# Response of the holographic phase of a cleaved wedge

## Result

An electron of charge $-e$ ($e>0$), kinetic energy $E=eU$ and rest energy $E_0=m_ec^2$ travels along $+z$ with speed $v$ as a wave $\exp(2\pi i z/\lambda)$; $U$ is the accelerating voltage. A hologram records its phase $\varphi$ relative to a reference wave on whose path the electrostatic potential $V$ and the vector potential component $A_z$ vanish. This phase is

$$\varphi=C_E\int V\,dz-\frac{e}{\hbar}\int A_z\,dz,\qquad C_E=\frac{2\pi e}{\lambda}\,\frac{E+E_0}{E(E+2E_0)}=\frac{e}{\hbar v}.\tag{1}$$

The premises are static fields, $|eV|\ll E$, and phase accumulated along straight paths, with spin and reflection omitted. At $U$ = 200 kV, $\lambda$ = 2.51 pm, $v/c$ = 0.695 and $C_E$ = 0.00729 rad/(V nm).

Three consequences follow.

- A phase gradient deflects the beam by the small angle $\theta=(\lambda/2\pi)\,\partial\varphi/\partial x$. A layer of thickness $d$ with induction $B_y=B$ gives the Lorentz angle $e\lambda Bd/h$.
- Two paths whose magnetic phases differ by $2\pi$ enclose the flux $h/e$.
- With $N$ detected electrons and fringe contrast $\mu$, shot noise gives the phase the standard deviation $\sigma_\varphi=\sqrt{2/N}/\mu$, provided $\sigma_\varphi\ll1$.

## Question and answer

A model wedge of a cubic crystal has its edge along $y$ and fills $x>0$ between the faces $z=\pm x\tan\gamma$. The faces are two perpendicular {110} planes, so $\gamma=\pi/4$. The lattice potential is replaced by its mean, the mean inner potential, assumed to be $V_0$ = 12 V. This premise omits Bragg scattering. Outside the crystal $V=0$, and the reference wave passes at $x<0$. All numbers for the wedge are the model's.

The thickness along the beam is $t=2x\tan\gamma$, so the phase rises linearly with slope

$$s=\frac{\partial\varphi}{\partial x}=C_EV_0\frac{dt}{dx}=2C_EV_0\tan\gamma.\tag{2}$$

At 200 kV the slope is $s_0$ = 0.175 rad/nm. The $2\pi$ contours lie 35.9 nm apart, and the beam turns by 6.98 × 10⁻⁵ rad toward the thick side.

**How does the slope respond when one condition is changed, and which responses exceed the shot noise?**

| Change | $s/s_0$ | Change of slope |
|---|---|---|
| Voltage raised to 300 kV | $v/v'$ | −10.5 % |
| Voltage lowered to 80 kV | $v/v'$ | +38.4 % |
| Faces replaced by {111} planes at an acute angle | $1/\sqrt2$ | −29.3 % |
| Tilt about the edge by $\psi$ = ±0.15 rad | $1/\cos2\psi$ | +4.68 % |
| Heating by 100 K, giving a linear strain $\varepsilon$ | $(1+\varepsilon)^{-3}$ | −0.0780 % |
| Magnetic film on one face, with assumed $B$ = ±1 T and $d$ = 10 nm | $1+vBd/(2V_0)$ | ±8.69 % |

Here $v'$ is the speed at the new voltage. Under the counting conditions of case 6 below, heating stays within the noise, and each of the other changes exceeds two standard deviations.

## Proof of the result

**Phase.** In the potential $V$ the kinetic energy is $E+eV$, and the kinetic momentum $p$ obeys

$$p^2c^2=(E+eV)(E+eV+2E_0).$$

At $V=0$ this gives $dp/dE=(E+E_0)/(pc^2)=1/v$, so to first order the potential adds $eV/v$ to the momentum. The phase is the path integral of the canonical momentum $\mathbf p-e\mathbf A$ divided by $\hbar$. Subtracting the reference phase leaves

$$\varphi=\frac1\hbar\int\left(\frac{eV}{v}-eA_z\right)dz.$$

Inserting $p=h/\lambda$ and $p^2c^2=E(E+2E_0)$ in $1/v=p(E+E_0)/(p^2c^2)$ gives the other form of $C_E$ in (1).

**Flux and deflection.** For an induction $B_y(x,z)$ along $y$ that vanishes at $x<0$, choose $A_x=A_y=0$ and $A_z=-\int_0^xB_y\,dx'$. The magnetic phase is then

$$\varphi_m=\frac e\hbar\int\!\!\int_0^x B_y\,dx'\,dz=\frac e\hbar\Phi,$$

where $\Phi$ is the flux between the object and reference paths. A step of $2\pi$ therefore corresponds to $h/e$ = 4140 T nm². The transverse momentum of the outgoing wave is $\hbar\,\partial\varphi/\partial x$. Division by $h/\lambda$ gives $\theta$, and $\partial\varphi_m/\partial x=eBd/\hbar$ gives the Lorentz angle.

**Noise.** Sample one fringe at $M\ge4$ carrier phases $\chi_j=2\pi j/M$ in a patch where $\varphi$ is taken as constant. The counts $n_j$ are independent Poisson variables with means

$$\bar n_j=\frac NM\left[1+\mu\cos(\chi_j+\varphi)\right].$$

The phase is estimated as the argument of $S=\sum_jn_je^{-i\chi_j}$, whose mean is $(N\mu/2)e^{i\varphi}$. The component of $S$ perpendicular to this mean has variance $\sum_j\bar n_j\sin^2(\chi_j+\varphi)=N/2$. For small fluctuations the angular error is $\sqrt{N/2}/(N\mu/2)=\sqrt{2/N}/\mu$.

## The changes, one at a time

### 1. Accelerating voltage

*Reasoning.* The electrostatic phase is $eV_0/\hbar$ times the transit time $t/v$. A faster electron gains less phase, so raising the voltage lowers the slope. Since $v'<c$, the loss is smaller than $1-v/c$, which is 30.5 %.

*Calculation.* With $\Gamma=1+E/E_0$ and $v=c\sqrt{1-\Gamma^{-2}}$,

$$\frac{s}{s_0}=\frac{v}{v'},\qquad\frac{d\ln s}{d\ln U}=-\frac1{\Gamma(\Gamma+1)}.$$

The logarithmic derivative is −0.301 at the starting voltage. The constant $C_E$ becomes 0.00653 rad/(V nm) at 300 kV and 0.0101 rad/(V nm) at 80 kV. The deflection is proportional to $\lambda s$ and responds more strongly than the slope: it changes by −29.7 % at the higher voltage.

The slope falls ever more slowly as the voltage rises and levels off toward $s/s_0=v/c$ = 0.695, because the electron cannot outrun light. The plot shows $s/s_0=v/v'$ against the new voltage for the same wedge, with $s_0$ and $v$ held at their values for 200 kV. With the nonrelativistic speed $\sqrt{2E/m_e}$ in place of $v'$, the slope would be too small at every voltage and would keep falling toward zero.

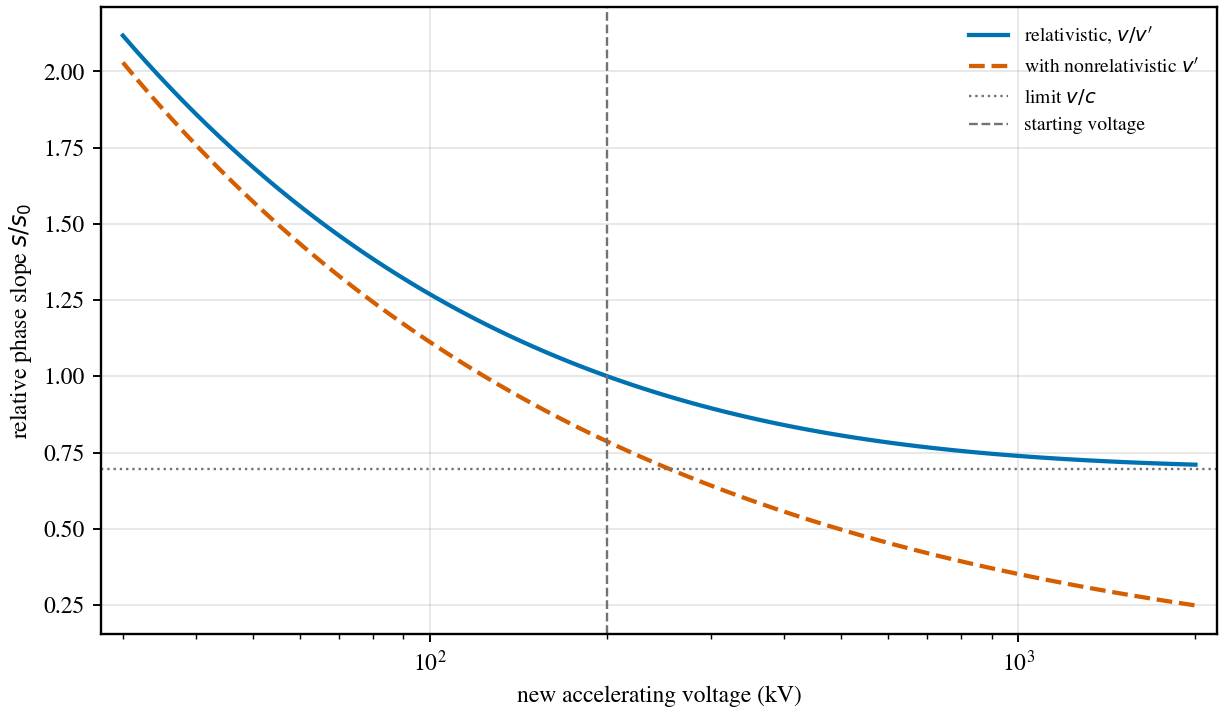

### 2. Wedge angle

*Reasoning.* A sharper wedge gains thickness more slowly, so the slope falls. Because $\tan\gamma/\gamma$ increases with $\gamma$, the slope falls by a larger fraction than the angle.

*Calculation.* The normals $[111]$ and $[11\bar1]$ give $\cos2\gamma=1/3$, an angle smaller than the right angle by 21.6 %. Then

$$\tan^2\gamma=\frac{1-\cos2\gamma}{1+\cos2\gamma}=\frac12,$$

and (2) gives $s/s_0=1/\sqrt2$, a loss of 29.3 %.

### 3. Tilt about the edge

*Reasoning.* The wedge is symmetric under $z\to-z$, so the response is even in $\psi$ and has no linear term. One face steepens and the other flattens. The tangent is convex between $0$ and $\pi/2$, so the steepening dominates and the slope rises by an amount of order $\psi^2$.

*Calculation.* For $|\psi|<\gamma=\pi/4$, with $x$ measured from the edge perpendicular to the beam,

$$t=x\left[\tan(\gamma+\psi)+\tan(\gamma-\psi)\right]=\frac{2x\sin2\gamma}{\cos2\gamma+\cos2\psi}=\frac{2x}{\cos2\psi}.$$

Hence $s/s_0=1/\cos2\psi=1+2\psi^2+\dots$ The quadratic term gives 4.50 % and the full expression 4.68 %.

### 4. Temperature

*Reasoning.* Take the crystal as a superposition of neutral spherical atoms whose potentials $w(r)$ do not change with spacing or temperature. Then $V_0=n\int w\,d^3r$, where $n$ is the number density. Isotropic expansion dilutes the atoms and preserves the wedge angle, so the slope falls by about three times the linear strain.

*Calculation.* Give the model the linear expansion coefficient of silicon, $\alpha$ = 2.6 ppm/K (compiled room-temperature value, Kaye and Laby), and assume it constant over the interval. Then $\varepsilon=\alpha\,\Delta T$ = 2.60 × 10⁻⁴, and

$$\frac{s}{s_0}=\frac{V_0'}{V_0}=(1+\varepsilon)^{-3}=1-3\varepsilon+\dots$$

The mean inner potential changes by −0.00936 V. Along a path through a fixed column of atoms the thickness grows by the factor $1+\varepsilon$, so the phase of that column scales as $(1+\varepsilon)^{-2}$.

### 5. A magnetic film

*Reasoning.* Let a uniform film cover one face, with thickness $d$ measured along the beam and induction $B_y=B$ confined to the film. Its own inner potential adds a constant phase and no slope. For $B>0$ the force $-e\,\mathbf v\times\mathbf B$ points along $+x$, the direction in which the wedge already deflects the beam. The slope therefore rises, by the ratio of the magnetic impulse $eBd$ to the electrostatic impulse $\hbar s_0=2eV_0/v$.

*Calculation.* Equation (1) gives

$$s=s_0+\frac{eBd}{\hbar},\qquad\frac{s}{s_0}=1+\frac{vBd}{2V_0}.$$

The added slope has magnitude 0.0152 rad/nm, which corresponds to a Lorentz angle of 6.06 × 10⁻⁶ rad. The magnetic $2\pi$ contours lie 414 nm apart.

Turning the specimen over about the $x$ axis reverses $B_y$ and preserves $t(x)$. Half the sum of the two slopes is then the electrostatic part, and half their difference is the magnetic part.

### 6. Electron count and contrast

*Reasoning.* The fringe signal grows as $\mu N$ and its noise as $\sqrt N$. Halving the contrast doubles the phase error, and four times as many electrons restore it.

*Calculation.* Obtain each slope from the unwrapped phases of two patches a distance $L$ = 40 nm apart. Assume $N$ = 10000 electrons and $\mu$ = 0.2 in every patch, so that $\sigma_\varphi$ = 0.0707 rad. A comparison of slopes before and after a change involves four independent phases, giving

$$\sigma_{\Delta s}=\frac{2\sigma_\varphi}{L}=\frac{2}{\mu L}\sqrt{\frac2N}.$$

This is 2.02 % of $s_0$. The tabulated changes of voltage, angle, tilt and magnetic induction each exceed twice this value. The thermal response is smaller than $\sigma_{\Delta s}$ and equals it when the count per patch reaches $N=8/(\mu L\,\Delta s)^2$, which is 6.72 × 10⁶ electrons.